Appendix: Finite-bandwidth error in quantum-efficiency spectra

1. Quantities, conventions and result

A photodiode of quantum efficiency η(λ) is illuminated through a monochromator set to the wavelength λ₀. The efficiency is the mean number of collected electrons per incident photon. The diode is linear, and its dark signal has been subtracted. Let x = λ − λ₀ be the distance from line centre. The passband is the triangle

T(x) = 1 − |x|/D for |x| ≤ D, and T(x) = 0 elsewhere.

It falls to one half at |x| = D/2, so D is its full width at half maximum, and its base is 2D wide.

Let g(λ) be the spectral photon flux, in photons per unit time and unit wavelength, that would reach the diode if T were 1. The lamp spectrum and every smooth throughput factor are contained in g. The total photon flux Φ and the electron rate N are

Φ = ∫ T(x) g(λ₀ + x) dx,
N = ∫ T(x) g(λ₀ + x) η(λ₀ + x) dx.

The total flux Φ is known, and the measured efficiency is ηₘ = N/Φ. A prime denotes a derivative with respect to wavelength. Where no argument is written, η, g and their derivatives are taken at λ₀, and g(λ₀) > 0. The result to be derived is

ηₘ − η = D² [ η''/12 + η' g'/(6g) ] + O(D⁴).   (1)

The first term comes from the curvature of the efficiency. The second comes from its slope, weighted by the relative slope of the photon flux.

2. First derivation: moments of the passband

Subtracting η(λ₀) before any expansion gives the exact expression

ηₘ − η(λ₀) = ∫ T(x) f(x) dx / ∫ T(x) g(λ₀ + x) dx,   (2)

with f(x) = g(λ₀ + x) [η(λ₀ + x) − η(λ₀)].

Let η and g have four continuous derivatives on an interval |x| ≤ L, and let D ≤ L. With x = Du, both integrals in (2) acquire the same factor D, which cancels. The remaining weight is 1 − |u| on −1 ≤ u ≤ 1. Its moments are

∫ (1 − |u|) du = 1,
∫ (1 − |u|) u² du = 2 (1/3 − 1/4) = 1/6,
∫ (1 − |u|) u⁴ du = 2 (1/5 − 1/6) = 1/15,

and its odd moments vanish by symmetry.

The function f vanishes at x = 0. The product rule gives its second derivative there:

f''(0) = g η'' + 2 g' η'.

The term g''[η(λ₀ + x) − η(λ₀)] of the product rule is zero at line centre, so the curvature of the photon flux does not enter. Taylor's theorem gives

f(x) = f'(0) x + f''(0) x²/2 + f'''(0) x³/6 + r(x), with |r(x)| ≤ F x⁴/24,

where F is the maximum of |f''''| on |x| ≤ L. The weighted average removes the first and third powers, and leaves

∫ (1 − |u|) f(Du) du = D² f''(0)/12 + ρ, with |ρ| ≤ F D⁴/360.

The factor 1/12 is one half of the second moment 1/6. The bound on ρ is the fourth moment 1/15 multiplied by F D⁴/24.

The same expansion of the denominator gives

∫ (1 − |u|) g(λ₀ + Du) du = g + O(D²).

The numerator is itself of order D². The correction to the denominator therefore changes the quotient at order D⁴, and

ηₘ − η = D² (g η'' + 2 g' η')/(12 g) + O(D⁴).

Division of each term by g gives equation (1).

3. Second derivation: two slits in Fourier space

This route expands neither η nor g in powers of x. It resolves them into harmonics and follows what the passband does to each harmonic.

Two intervals of length D whose centres are a distance x apart overlap over the length D − |x| when |x| ≤ D. The triangle is therefore the convolution of two rectangular slit functions of width D, divided by D. For a harmonic exp(iκx) the normalised passband average factorises into one integral per slit:

(1/D) ∫ T(x) exp(iκx) dx = [ (1/D) ∫ exp(iκy) dy ]² = S(κ),

where y runs from −D/2 to D/2, and

S(κ) = [ sin(κD/2)/(κD/2) ]², with S(0) = 1.

Let η and g be infinitely differentiable on |x| ≤ L, and let D ≤ L/2. Multiply each of them by an infinitely differentiable cut-off that equals 1 for |x| ≤ L/2 and vanishes for |x| ≥ L. This changes neither integral over the passband, nor any derivative at line centre. The resulting functions have Fourier representations

η(λ₀ + x) = ∫ a(k) exp(ikx) dk,
g(λ₀ + x) = ∫ b(q) exp(iqx) dq,

in which a and b fall faster than any inverse power of their arguments. All integrals below hence converge absolutely.

A product of two harmonics is a harmonic of wavenumber k + q. The two rates are then

N/D = ∫∫ a(k) b(q) S(k + q) dk dq,
Φ/D = ∫ b(q) S(q) dq.

At line centre η(λ₀) = ∫ a(k) dk. Therefore

[N − η(λ₀) Φ]/D = ∫∫ a(k) b(q) [S(k + q) − S(q)] dk dq.   (3)

The half-angle identity gives S(κ) = 2(1 − cos t)/t² with t = κD. The cosine series with its remainder bound then gives

S(κ) = 1 − κ²D²/12 + σ(κ), with |σ(κ)| ≤ κ⁴D⁴/360.

In the difference of the two slit factors the constant 1 cancels, and so does the square of q:

S(k + q) − S(q) = −(D²/12)(k² + 2kq) + O(D⁴).

The remainder is bounded by D⁴[(k + q)⁴ + q⁴]/360. Its integral with |a(k) b(q)| is finite, so it contributes to (3) at order D⁴.

The wavenumbers are now translated back into derivatives at line centre:

η'' = −∫ k² a(k) dk,
η' = i ∫ k a(k) dk,
g' = i ∫ q b(q) dq,
g = ∫ b(q) dq.

The product of the two first derivatives is η' g' = −∫∫ kq a(k) b(q) dk dq. Equation (3) becomes

[N − η(λ₀) Φ]/D = (D²/12)(g η'' + 2 g' η') + O(D⁴).

Since S(q) = 1 + O(D²), the flux obeys Φ/D = g + O(D²). Dividing the last equation by Φ/D again gives equation (1). In this route the curvature term comes from k², and the slope term comes from the cross term 2kq between a harmonic of the efficiency and one of the flux.

4. What each route assumes

Both routes assume a linear detector, a triangular passband in wavelength centred at λ₀, a positive photon flux at line centre, and division by the total flux Φ. Derivatives, D and g all refer to the wavelength scale.

The first route assumes four continuous derivatives of η and g on an interval that contains the passband. Of the triangle it uses the symmetry, the finite support and the moments. For another symmetric passband of finite support, non-negative and with variance V, the same steps give ηₘ − η = V[η''/2 + η' g'/g] to second order in the width. The triangle has V = D²/6.

The second route assumes that the triangle is formed by two slit functions of equal width. It takes η and g infinitely differentiable near line centre, which suffices for the convergence of the Fourier integrals. It needs no moment of the triangle, because the slit factor S supplies the coefficient 1/12.

5. Consequences for the evaluation of a spectrum

Role of the total flux. Suppose that N is divided by the nominal flux D g(λ₀) instead of Φ. The average of the product gη then stands alone, and the error becomes D²(gη)''/(12g). Written out, this is

D² [ η''/12 + η' g'/(6g) + η g''/(12g) ] + O(D⁴).

The additional term is proportional to the efficiency itself and is present even for a constant η.

Centroid wavelength. Replacing η(λ₀ + x) by x in equation (1) gives the mean displacement of the incident photons' wavelengths from line centre:

x̄ = D² g'/(6g) + O(D⁴).

The efficiency at the centroid is η(λ₀ + x̄) = η + η' D² g'/(6g) + O(D⁴). Assigning ηₘ to the wavelength λ₀ + x̄ therefore removes the slope term and leaves the error D²η''/12 to second order.

Correction from measured data. For infinitely differentiable η and g, the integrals with x = Du make ηₘ a smooth function of λ₀ and D. The substitution u → −u shows that it is even in D. The derivatives of ηₘ with respect to λ₀ hence differ from those of η by O(D²), and

η = ηₘ − D² [ ηₘ''/12 + ηₘ' g'/(6g) ] + O(D⁴).

The correction thus requires the measured spectrum and the relative slope of the photon flux.

6. Model of a coated silicon photodiode under a tungsten lamp

The following numbers belong to a model of an antireflection-coated silicon photodiode at λ₀ = 400 nm. The lamp is a grey emitter at an assumed temperature of 2900 K, and the throughput is taken as independent of wavelength. Planck's law for the photon flux per unit wavelength gives

g ∝ λ⁻⁴/[exp(Y) − 1], with Y = hc/(λ k_B T_L),
g'/g = [ Y/(1 − exp(−Y)) − 4 ]/λ.

Here T_L is the lamp temperature. At line centre Y = 12.4 and g'/g = 0.0210 nm⁻¹.

The coating is a lossless film of assumed index n₁ = 2.0 and assumed thickness d = 60 nm. The silicon is represented by a half-space of assumed real index nₛ = 5.5, and a transmitted photon yields a collected electron with the assumed probability p = 0.9. These indices and this probability are constant across the passband. For normal incidence from a medium of index 1, the film's characteristic matrix gives the transmittance 4nₛ/Q, and

η = 4 p nₛ/Q,
Q = A cos²δ + B sin²δ, with δ = 2πn₁d/λ,
A = (1 + nₛ)², B = (nₛ/n₁ + n₁)².

Since δ' = −δ/λ and δ'' = 2δ/λ², the derivatives are

Q' = (B − A) sin(2δ) δ',
Q'' = 2(B − A) cos(2δ) δ'² + (B − A) sin(2δ) δ'',
η' = −η Q'/Q,
η'' = η [ 2(Q'/Q)² − Q''/Q ].

At line centre they give η = 0.8101, η' = 0.00181 nm⁻¹ and η'' = −2.44 × 10⁻⁵ nm⁻².

For D = 10 nm the curvature term is −2.03 × 10⁻⁴ and the slope term is 6.33 × 10⁻⁴. They have opposite signs, and the slope term is the larger in magnitude. The measured efficiency therefore lies above the efficiency at line centre. The centroid displacement is 0.350 nm to second order.

Direct integration of N and Φ with the same model functions tests equation (1):

D = 5 nm: ηₘ − η = 1.072 × 10⁻⁴ by integration, 1.073 × 10⁻⁴ by equation (1).
D = 10 nm: ηₘ − η = 4.273 × 10⁻⁴ by integration, 4.293 × 10⁻⁴ by equation (1).
D = 20 nm: ηₘ − η = 0.001685 by integration, 0.001717 by equation (1).

Between D = 5 nm and D = 10 nm the difference between integration and equation (1) grows by a factor of 16.0. A pure fourth-order remainder would grow by 2⁴ = 16.

D is the variable of the plot, which shows the integrated error, equation (1) and its two terms for λ₀ = 400 nm, T_L = 2900 K, d = 60 nm, n₁ = 2.0, nₛ = 5.5 and p = 0.9. The negative curvature term offsets part of the positive slope term at every width. Equation (1) follows the integration closely for narrow passbands and increasingly overestimates the error for wide ones.

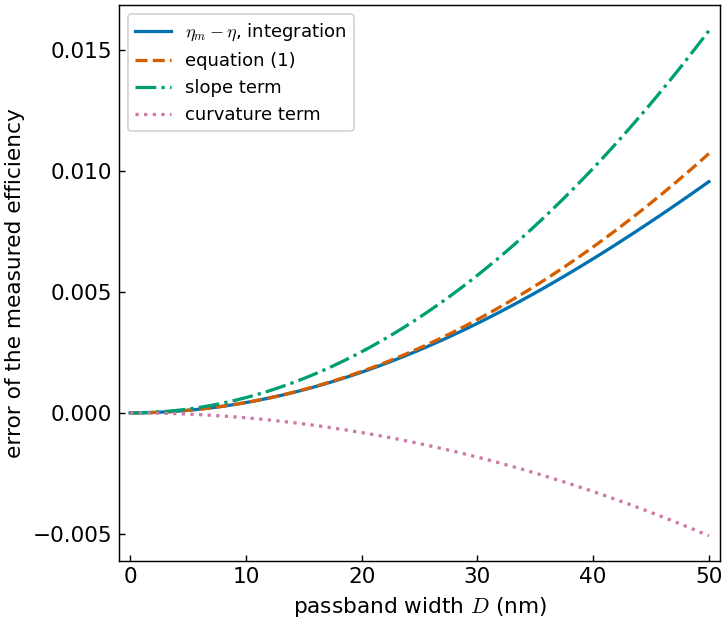

If the nominal flux D g(λ₀) were used at D = 10 nm, the additional term η g'' D²/(12g) would be 0.00210. In this model it exceeds the whole error that remains when the total flux is known.